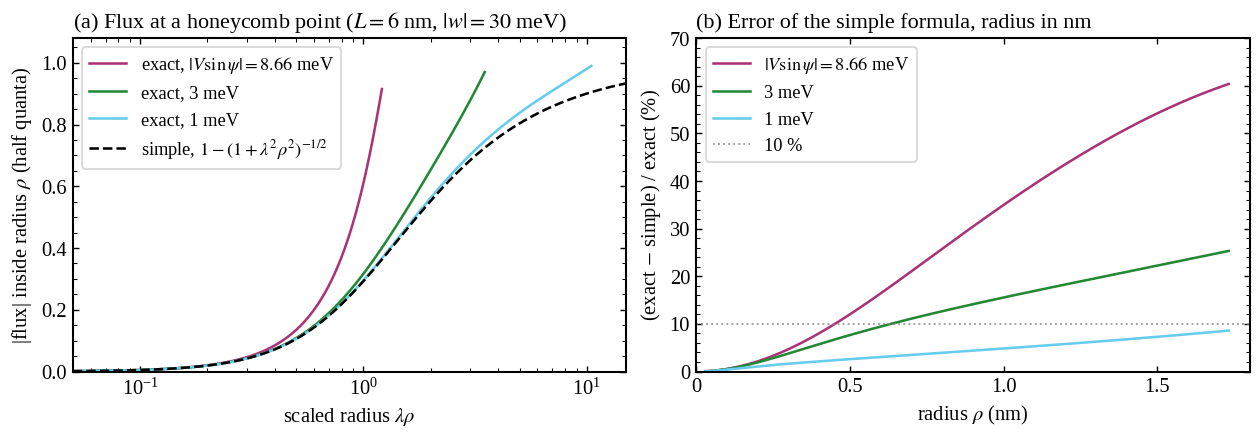

**The claim:** "The simple formula comes from an expansion around one point, and its only length is $1/\lambda$. So it works for $\lambda\rho\ll1$ and fails once $\lambda\rho$ passes 1."

**What limits it:** the light blue curve in panel (a). Follow it to the right of $\lambda\rho=1$. It stays close to the dashed line far beyond the supposed limit, while the magenta curve has already left before reaching it. At $\lambda\rho=1$ the magenta flux is about 0.6, roughly twice the simple result. The same scaled radius gives a good answer in one case and a poor one in the other.

The curves describe a continuum model of twisted MoTe₂, for one valley and without interactions. Each hole carries a layer pseudospin, an arrow that points up for layer 1 and down for layer 2. If the hole follows this arrow as it turns through space, it feels an effective magnetic field. The plot counts that field's flux inside a circle of radius $\rho$ around a honeycomb point, where the arrow is exactly vertical.

Two energies set the arrow's direction: tunnelling $w$ tips it sideways, and the layer-potential term $V\sin\psi$ holds it upright. Their competition gives

$$\lambda=\frac{|w|q}{2\sqrt3\,|V\sin\psi|},\qquad q=\frac{4\pi}{3L},$$

with $L$ the moiré period. The simple formula lets the sideways part grow linearly with $\rho$ and keeps the upright part constant. In the full model the upright part drops to zero at the midpoints between neighbouring honeycomb points, which the circle touches at $\rho=L/(2\sqrt3)=1.73$ nm. That distance belongs to the moiré pattern and does not shrink with $1/\lambda$.

**Why a large $\lambda\rho$ can help**

In half quanta, the flux is one minus the arrow's remaining upright part, suitably averaged around the circle. Once the arrow lies nearly flat, even a poor estimate of that small remainder hardly changes the flux.

This gives a bound on the error. All the solid curves in panel (a) stay below 1, so

$$\frac{\text{exact}-\text{simple}}{\text{exact}}<1-\text{simple}=\frac{1}{\sqrt{1+\lambda^2\rho^2}}.$$

At $\lambda\rho=10$ the right-hand side is just under 10 %. Thus, within these circles, a scaled radius of 10 guarantees an error below 10 %. Only one of the three solid curves gets that far. Find its right-hand end in panel (b) and compare it with the dotted line.

**The useful range**

For a tolerance of 10 %, read the limits in nanometres from panel (b):

- **8.66 meV:** use the formula out to about 0.45 nm. With $\lambda=0.70$ nm⁻¹, this is only $\lambda\rho\approx0.3$.
- **3 meV:** use it out to where the green curve meets the dotted line. Multiply that radius by $\lambda=2.0$ nm⁻¹ and you get about 1.3, already past the claimed limit.
- **1 meV:** use it over the whole range drawn, up to 1.73 nm.

These limits hold for $L=6$ nm and $|w|=30$ meV, which are illustrative values rather than a fit to the material.

A good flux formula does not ensure that the hole follows the arrow. At the honeycomb point, the gap to the opposite arrow is $6\sqrt3\,|V\sin\psi|$, only 10.4 meV in the 1 meV case. The cyclotron energy of the mean effective field is 25.6 meV for a mass of 0.60 electron masses. So where the simple formula covers the widest range, it describes the geometry of the arrows well, but the effective field is no longer a reliable guide to the hole's motion.